Dear colleague,

The multiconfiguration time-dependent Hartree (MCTDH) method expands a wave packet in products of one-coordinate functions that move with the packet. I derive below its equations of motion, its conservation laws and a bound on the error of a probability that you would compare with a measurement. I then evaluate the equations for a model of H$_2$ dissociating on Cu(111).

\paragraph{Premises.}
The system has $f$ distinguishable coordinates $q_1,\dots,q_f$, called modes, and its Hilbert space is the tensor product of the one-mode spaces. The Hamiltonian $H$ is self-adjoint and independent of time. The wave functions are smooth in time and, together with their time derivatives, lie in the domain of $H$. A dot denotes $d/dt$, and brackets are antilinear in their first argument.

For mode $k$ I take $n_k$ orthonormal single-particle functions $\varphi_j^{(k)}(q_k,t)$, numbered $j=0,\dots,n_k-1$, and write
\begin{equation}
\Psi=\sum_J A_J(t)\,\Phi_J,\qquad
\Phi_J=\prod_{k=1}^{f}\varphi_{j_k}^{(k)},\qquad J=(j_1,\dots,j_f).
\label{ansatz}
\end{equation}
The configurations $\Phi_J$ are then orthonormal, and $\Psi$ is normalised at $t=0$. Both the coefficients and the functions are to be fixed by the Dirac--Frenkel variational principle,
\begin{equation}
\langle\delta\Psi|R\rangle=0,\qquad R=i\hbar\dot\Psi-H\Psi,
\label{df}
\end{equation}
for every first-order variation $\delta\Psi$ that the form \eqref{ansatz} permits. The residual $R$ is the amount by which $\Psi$ fails to obey the Schr\"odinger equation. My last premise is that the density matrices defined next are invertible throughout the time interval considered.

\paragraph{Single-hole functions.}
Collect all terms of \eqref{ansatz} that contain a given function of mode $k$:
\begin{equation}
\Psi=\sum_l\varphi_l^{(k)}\psi_l^{(k)},\qquad
\psi_l^{(k)}=\sum_{J:\,j_k=l}A_J\prod_{k'\neq k}\varphi_{j_{k'}}^{(k')}.
\label{hole}
\end{equation}
The single-hole function $\psi_l^{(k)}$ depends on every coordinate except $q_k$. A bracket with $\psi_j^{(k)}$ on its left means integration over those $f-1$ coordinates. I define the density matrix and the mean fields by
\begin{equation}
\rho_{jl}^{(k)}=\langle\psi_j^{(k)}|\psi_l^{(k)}\rangle,\qquad
\langle H\rangle_{jl}^{(k)}=\langle\psi_j^{(k)}|H|\psi_l^{(k)}\rangle.
\label{fields}
\end{equation}
Each $\rho_{jl}^{(k)}$ is a number, whereas each mean field is an operator on functions of $q_k$. The orthogonal projector onto the span of the functions of mode $k$, and its complement, are
\begin{equation}
P^{(k)}=\sum_j|\varphi_j^{(k)}\rangle\langle\varphi_j^{(k)}|,\qquad Q^{(k)}=1-P^{(k)}.
\end{equation}

By \eqref{hole}, the reduced density operator of mode $k$ is $\sum_{jl}|\varphi_l^{(k)}\rangle\rho_{jl}^{(k)}\langle\varphi_j^{(k)}|$. The eigenvalues $w_j$ of $\rho^{(k)}$, called natural populations, are therefore probabilities and add up to $\langle\Psi|\Psi\rangle$. Since $\rho^{(k)}$ is the Gram matrix of the single-hole functions, its invertibility is equivalent to their linear independence. This requires $n_k\le\prod_{k'\neq k}n_{k'}$. It also excludes a simple product state when $n_k>1$, because the density matrix of such a state has rank one.

\paragraph{The permitted variations.}
The product rule applied to \eqref{ansatz} gives
\begin{equation}
\delta\Psi=\sum_J\delta A_J\,\Phi_J+\sum_k\sum_l\delta\varphi_l^{(k)}\,\psi_l^{(k)}.
\label{var}
\end{equation}
You may choose the $\delta A_J$ and $\delta\varphi_l^{(k)}$ freely. If a variation spoils orthonormality, the varied functions can be orthonormalised within their span and the change of basis absorbed in the coefficients, so the varied state still has the form \eqref{ansatz}. The variations thus form a complex linear space $\mathcal T$. It contains $\Psi$, as the choice $\delta A_J=A_J$, $\delta\varphi_l^{(k)}=0$ shows, and it contains the velocity
\begin{equation}
\dot\Psi=\sum_J\dot A_J\,\Phi_J+\sum_k\sum_l\dot\varphi_l^{(k)}\,\psi_l^{(k)}.
\label{vel}
\end{equation}
Equation \eqref{df} says that $i\hbar\dot\Psi$ is the orthogonal projection of $H\Psi$ onto $\mathcal T$. Any other velocity $\dot\Psi+\eta$, with $\eta$ in $\mathcal T$, has the squared residual $\|R\|^2+\hbar^2\|\eta\|^2$. The principle therefore selects the permitted velocity with the smallest residual.

\paragraph{The gauge.}
The representation \eqref{ansatz} is redundant. A unitary mixing $\varphi'_j=\sum_l\varphi_lU_{lj}$ within one mode, with the inverse transformation applied to the coefficients, leaves $\Psi$ unchanged. Differentiating $\langle\varphi_j|\varphi_l\rangle=\delta_{jl}$ shows that the matrix $\Gamma_{jl}=\langle\varphi_j|\dot\varphi_l\rangle$ is anti-Hermitian. Under the mixing it becomes
\begin{equation}
\Gamma'=U^\dagger\Gamma U+U^\dagger\dot U.
\end{equation}
Choose $U$ as the solution of $\dot U=-\Gamma U$ with $U(0)=1$. It stays unitary, because $d(U^\dagger U)/dt=-U^\dagger(\Gamma^\dagger+\Gamma)U=0$, and it makes $\Gamma'$ vanish. Without restricting $\Psi$, I can thus impose in every mode
\begin{equation}
\langle\varphi_j^{(k)}|\dot\varphi_l^{(k)}\rangle=0\qquad\text{for all }j,l.
\label{gauge}
\end{equation}

\paragraph{The coefficients.}
Put $\delta\Psi=\Phi_J$ in \eqref{df} and insert \eqref{vel}. The first sum contributes $i\hbar\dot A_J$. In each term of the second sum, the integration over $q_k$ gives the factor $\langle\varphi_{j_k}^{(k)}|\dot\varphi_l^{(k)}\rangle$, which vanishes by \eqref{gauge}. What remains is
\begin{equation}
\boxed{\,i\hbar\dot A_J=\sum_L\langle\Phi_J|H|\Phi_L\rangle A_L.\,}
\label{eomA}
\end{equation}
Multiplying by $\Phi_J$ and summing over $J$ gives a form that I need in the next step:
\begin{equation}
i\hbar\sum_J\dot A_J\Phi_J=P^{(1)}\cdots P^{(f)}H\Psi.
\label{projA}
\end{equation}

\paragraph{The single-particle functions.}
Now put $\delta\Psi=\delta\varphi_j^{(k)}\psi_j^{(k)}$. Since $\delta\varphi_j^{(k)}$ is arbitrary, \eqref{df} becomes an equality between functions of $q_k$,
\begin{equation}
i\hbar\langle\psi_j^{(k)}|\dot\Psi\rangle=\langle\psi_j^{(k)}|H|\Psi\rangle
=\sum_m\langle H\rangle_{jm}^{(k)}\varphi_m^{(k)},
\label{partial}
\end{equation}
where the last step uses \eqref{hole} and \eqref{fields}. Inserting \eqref{vel} on the left produces three kinds of term.

First, the coefficient derivatives enter through \eqref{projA}. The projectors of the modes $k'\neq k$ leave $\psi_j^{(k)}$ unchanged, and $P^{(k)}$ can be taken outside the integration, so
\begin{equation}
\langle\psi_j^{(k)}|P^{(1)}\cdots P^{(f)}H|\Psi\rangle
=P^{(k)}\sum_m\langle H\rangle_{jm}^{(k)}\varphi_m^{(k)}.
\end{equation}
Second, the derivatives of the functions of a mode $k'\neq k$ contribute nothing. The function $\psi_j^{(k)}$ is built from the $\varphi^{(k')}$, and the integration over $q_{k'}$ yields an overlap that vanishes by \eqref{gauge}. Third, the derivatives in mode $k$ itself contribute $i\hbar\sum_l\rho_{jl}^{(k)}\dot\varphi_l^{(k)}$.

Moving the first contribution to the right of \eqref{partial} leaves
\begin{equation}
i\hbar\sum_l\rho_{jl}^{(k)}\dot\varphi_l^{(k)}
=\bigl(1-P^{(k)}\bigr)\sum_m\langle H\rangle_{jm}^{(k)}\varphi_m^{(k)}.
\end{equation}
The density matrix is invertible by premise, and hence
\begin{equation}
\boxed{\,i\hbar\dot\varphi_j^{(k)}=\bigl(1-P^{(k)}\bigr)\sum_{l,m}
\bigl[(\rho^{(k)})^{-1}\bigr]_{jl}\,\langle H\rangle_{lm}^{(k)}\,\varphi_m^{(k)}.\,}
\label{eomphi}
\end{equation}

Equations \eqref{eomA} and \eqref{eomphi} are the MCTDH equations of motion. The variations used to obtain them span $\mathcal T$, so in the gauge \eqref{gauge} they are equivalent to \eqref{df}. The factor $1-P^{(k)}$ makes each $\dot\varphi_j^{(k)}$ orthogonal to all functions of its mode, which preserves both the gauge and orthonormality. The coefficients thus carry the motion within the current basis, and the functions carry the motion out of it.

\paragraph{Norm and energy.}
Because $\Psi$ belongs to $\mathcal T$, I may put $\delta\Psi=\Psi$ in \eqref{df}. Then $i\hbar\langle\Psi|\dot\Psi\rangle=\langle\Psi|H|\Psi\rangle\equiv E$, which is real. Because $\dot\Psi$ belongs to $\mathcal T$, I may also put $\delta\Psi=\dot\Psi$. Then $\langle\dot\Psi|H|\Psi\rangle=i\hbar\|\dot\Psi\|^2$, which is imaginary. With $H$ independent of time, it follows that
\begin{equation}
\frac{d}{dt}\langle\Psi|\Psi\rangle=2\,\mathrm{Re}\langle\Psi|\dot\Psi\rangle=0,\qquad
\frac{dE}{dt}=2\,\mathrm{Re}\langle\dot\Psi|H|\Psi\rangle=0.
\end{equation}
The argument makes no use of the size of the $n_k$. You therefore cannot infer from a constant norm and energy that a calculation has enough functions.

\paragraph{One function per mode.}
If every $n_k=1$, there is a single coefficient $A$ with $|A|=1$. Then $\rho^{(k)}=1$, and the mean field is the average $H^{(k)}$ of $H$ over the functions of the other modes. Since $P^{(k)}H^{(k)}\varphi^{(k)}=E\varphi^{(k)}$, the equations reduce to
\begin{equation}
i\hbar\dot A=EA,\qquad i\hbar\dot\varphi^{(k)}=\bigl(H^{(k)}-E\bigr)\varphi^{(k)}.
\end{equation}
These are the time-dependent Hartree (TDH) equations. The substitution $\varphi^{(k)}=e^{iEt/\hbar}\tilde\varphi^{(k)}$ removes the constant $E$ from the second equation, so that each mode obeys a Schr\"odinger equation in the average field of the others.

\paragraph{The error of a probability.}
Let $\Psi_{\mathrm S}$ solve the Schr\"odinger equation with the same initial state as $\Psi$. The difference $\Delta=\Psi_{\mathrm S}-\Psi$ obeys $i\hbar\dot\Delta=H\Delta-R$ with $\Delta(0)=0$. Integrating, and using the unitarity of the propagator and the triangle inequality, I obtain
\begin{equation}
\Delta(t)=\frac{i}{\hbar}\int_0^t e^{-iH(t-t')/\hbar}R(t')\,dt',\qquad
\|\Delta(t)\|\le\frac1\hbar\int_0^t\|R(t')\|\,dt'.
\label{bound}
\end{equation}
Your dissociation probability is the expectation value of a projector $\Pi$ onto large bond lengths. Its error is $\langle\Delta|\Pi|\Psi_{\mathrm S}\rangle+\langle\Psi|\Pi|\Delta\rangle$, whose modulus is at most $2\|\Delta\|$ by the Cauchy--Schwarz inequality.

For two modes the residual has a closed form. Invertibility forces $n_1=n_2=n$, and the $n$ independent functions $\psi_j^{(1)}$ span the same space as the $\varphi_j^{(2)}$. Consequently $\sum_{jl}|\psi_j^{(1)}\rangle[(\rho^{(1)})^{-1}]_{jl}\langle\psi_l^{(1)}|=P^{(2)}$, and \eqref{eomphi} gives $i\hbar\sum_j\dot\varphi_j^{(1)}\psi_j^{(1)}=Q^{(1)}P^{(2)}H\Psi$. Adding the corresponding term of mode 2 and \eqref{projA}, I find
\begin{equation}
i\hbar\dot\Psi=\bigl(P^{(1)}P^{(2)}+Q^{(1)}P^{(2)}+P^{(1)}Q^{(2)}\bigr)H\Psi,
\qquad R=-Q^{(1)}Q^{(2)}H\Psi.
\label{res}
\end{equation}
A term of $H$ that acts on a single mode drops out of $R$, because the complementary projector of the other mode annihilates $\Psi$.

\paragraph{Illustration: H$_2$ at a model barrier on Cu(111).}
Take the surface to be rigid, and freeze the orientation and lateral position of the molecule. The two modes are its height $z$ and its bond length $x$, both measured from the top of the dissociation barrier. Their masses are $m_z=2m_{\mathrm H}$ and $m_x=m_{\mathrm H}/2$, with $m_{\mathrm H}$ = 1.008 amu. With energies counted from the barrier top, I assume
\begin{equation}
H=h_z+h_x+\lambda zx,\qquad h_q=\frac{p_q^2}{2m_q}+\frac12K_qq^2\quad(q=z,x).
\end{equation}
The assumed parameters are $K_z$ = 4 eV/\AA$^2$, $K_x$ = 6 eV/\AA$^2$ and $\lambda$ = 7 eV/\AA$^2$; all results below belong to this model and are not properties of copper. Along $x=-\lambda z/K_x$ the potential equals $\frac12(K_z-\lambda^2/K_x)z^2$. Since $\lambda^2>K_zK_x$, the origin is a saddle from which the energy falls as the molecule approaches the surface and stretches.

Let $\chi_j(q)$ be the oscillator eigenfunctions of $h_q$, with $\omega_q=\sqrt{K_q/m_q}$ and phases such that
\begin{equation}
q\chi_j=\sigma_q\bigl(\sqrt j\,\chi_{j-1}+\sqrt{j+1}\,\chi_{j+1}\bigr),\qquad
\sigma_q=\sqrt{\frac{\hbar}{2m_q\omega_q}}.
\label{ladder}
\end{equation}
The widths are $\sigma_z$ = 0.107 \AA\ and $\sigma_x$ = 0.136 \AA, and the coupling energy $g=\lambda\sigma_z\sigma_x$ is 102 meV. At $t=0$ I take $\varphi_j=\chi_j$ in both modes and a correlated packet centred on the saddle,
\begin{equation}
\Psi=\sum_{j=0}^{n-1}a_j\chi_j(z)\chi_j(x),\qquad a_j=C_n(-is)^j,\qquad
C_n=\sqrt{\frac{1-s^2}{1-s^{2n}}},
\end{equation}
with the assumed amplitude ratio $s$ = 0.2. Each $n$ gives a normalised truncation of the same series. The single-hole functions of mode $z$ are $a_j\chi_j(x)$, so the density matrix is diagonal, with distinct populations $w_j=|a_j|^2$.

For $n\ge2$, \eqref{eomA} gives $i\hbar\dot A_{00}=\frac12\hbar(\omega_z+\omega_x)a_0+ga_1$. By first-order perturbation theory for a simple eigenvalue, the leading population changes at the rate
\begin{equation}
\dot w_0=\dot\rho_{00}=2\,\mathrm{Re}\bigl(a_0^*\dot A_{00}\bigr)=-\frac{2gs}{\hbar}\,C_n^2.
\label{pop}
\end{equation}
For $n=1$ it stays equal to one.

In \eqref{eomphi} for mode $z$, the projector removes the contributions of $h_z$ and $h_x$, which keep the functions within their span. The remaining part of the mean field is $\lambda a_l^*a_m\langle\chi_l|x|\chi_m\rangle z$. By \eqref{ladder}, $Q^{(z)}z\chi_m=\sigma_z\sqrt n\,\delta_{m,n-1}\chi_n$, and the matrix element of $x$ then selects $l=n-2$. For $n\ge2$, therefore,
\begin{equation}
\dot\varphi_{n-2}=\frac{g}{i\hbar}\sqrt{n(n-1)}\,\frac{a_{n-1}}{a_{n-2}}\,\chi_n
=-\frac{gs}{\hbar}\sqrt{n(n-1)}\,\chi_n,
\label{speed}
\end{equation}
while the other functions are momentarily at rest. The same holds for mode $x$. Finally, \eqref{res} and \eqref{ladder} give, for $n\ge1$,
\begin{equation}
R=-g\,n\,a_{n-1}\,\chi_n(z)\chi_n(x),\qquad
\frac{\|R\|}{\hbar}=\frac g\hbar\,n\,C_ns^{n-1}.
\label{resn}
\end{equation}
Equations \eqref{pop}, \eqref{speed} and \eqref{resn} yield these rates at $t=0$, all in ps$^{-1}$:
\begin{center}
\begin{tabular}{cccc}
$n$ & $-\dot w_0$ & $\|\dot\varphi_{n-2}\|$ & $\|R\|/\hbar$\\
\hline
1 (TDH) & 0 & -- & 155\\
2 & 59.5 & 43.8 & 60.7\\
3 & 59.4 & 75.8 & 18.2\\
4 & 59.4 & 107 & 4.85
\end{tabular}
\end{center}
With two or more functions per mode, population leaves the leading configuration as height and bond length become more strongly correlated, a process that the single TDH product cannot represent. The population of the moving function falls with $n$, but the inverse density matrix leaves the amplitudes in \eqref{speed} as a ratio of constant modulus $s$. The speed rises with $n$ through the factor $\sqrt{n(n-1)}$, which comes from the matrix elements of $z$ and $x$. The last column is the initial slope of the error bound \eqref{bound}, each row being compared with the Schr\"odinger evolution of its own initial state. With four functions per mode, the bound on the error of your dissociation probability starts to grow 32 times more slowly than in TDH.

How does this gain depend on the amplitude ratio $s$? The figure shows the initial slope $\|R\|/\hbar$ from \eqref{resn} against $s$ for one to four functions per mode, with $g$ fixed at 102 meV and the assumed $s$ = 0.2 marked. For small $s$ the slope scales as $s^{n-1}$ and each added function lowers it, but as $s$ approaches one and the populations become equal, the curves cross and the order reverses.

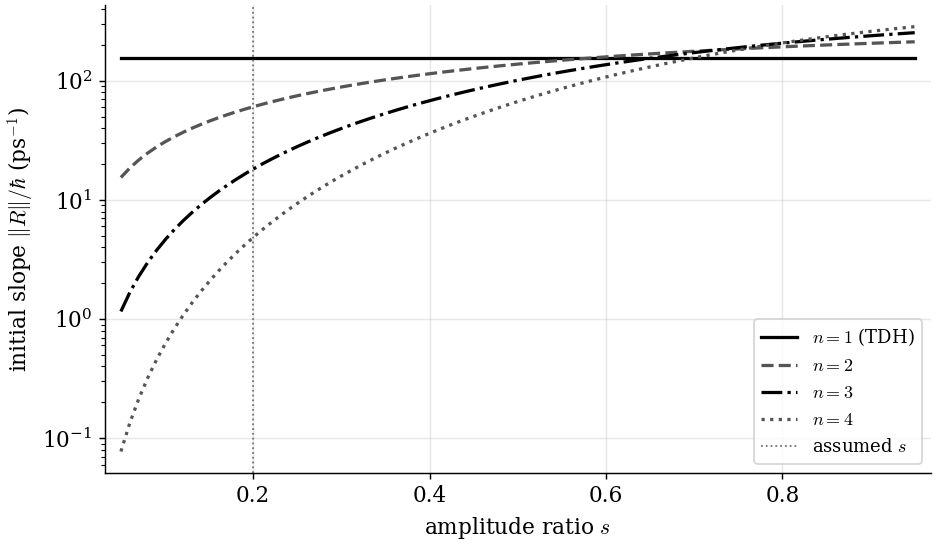

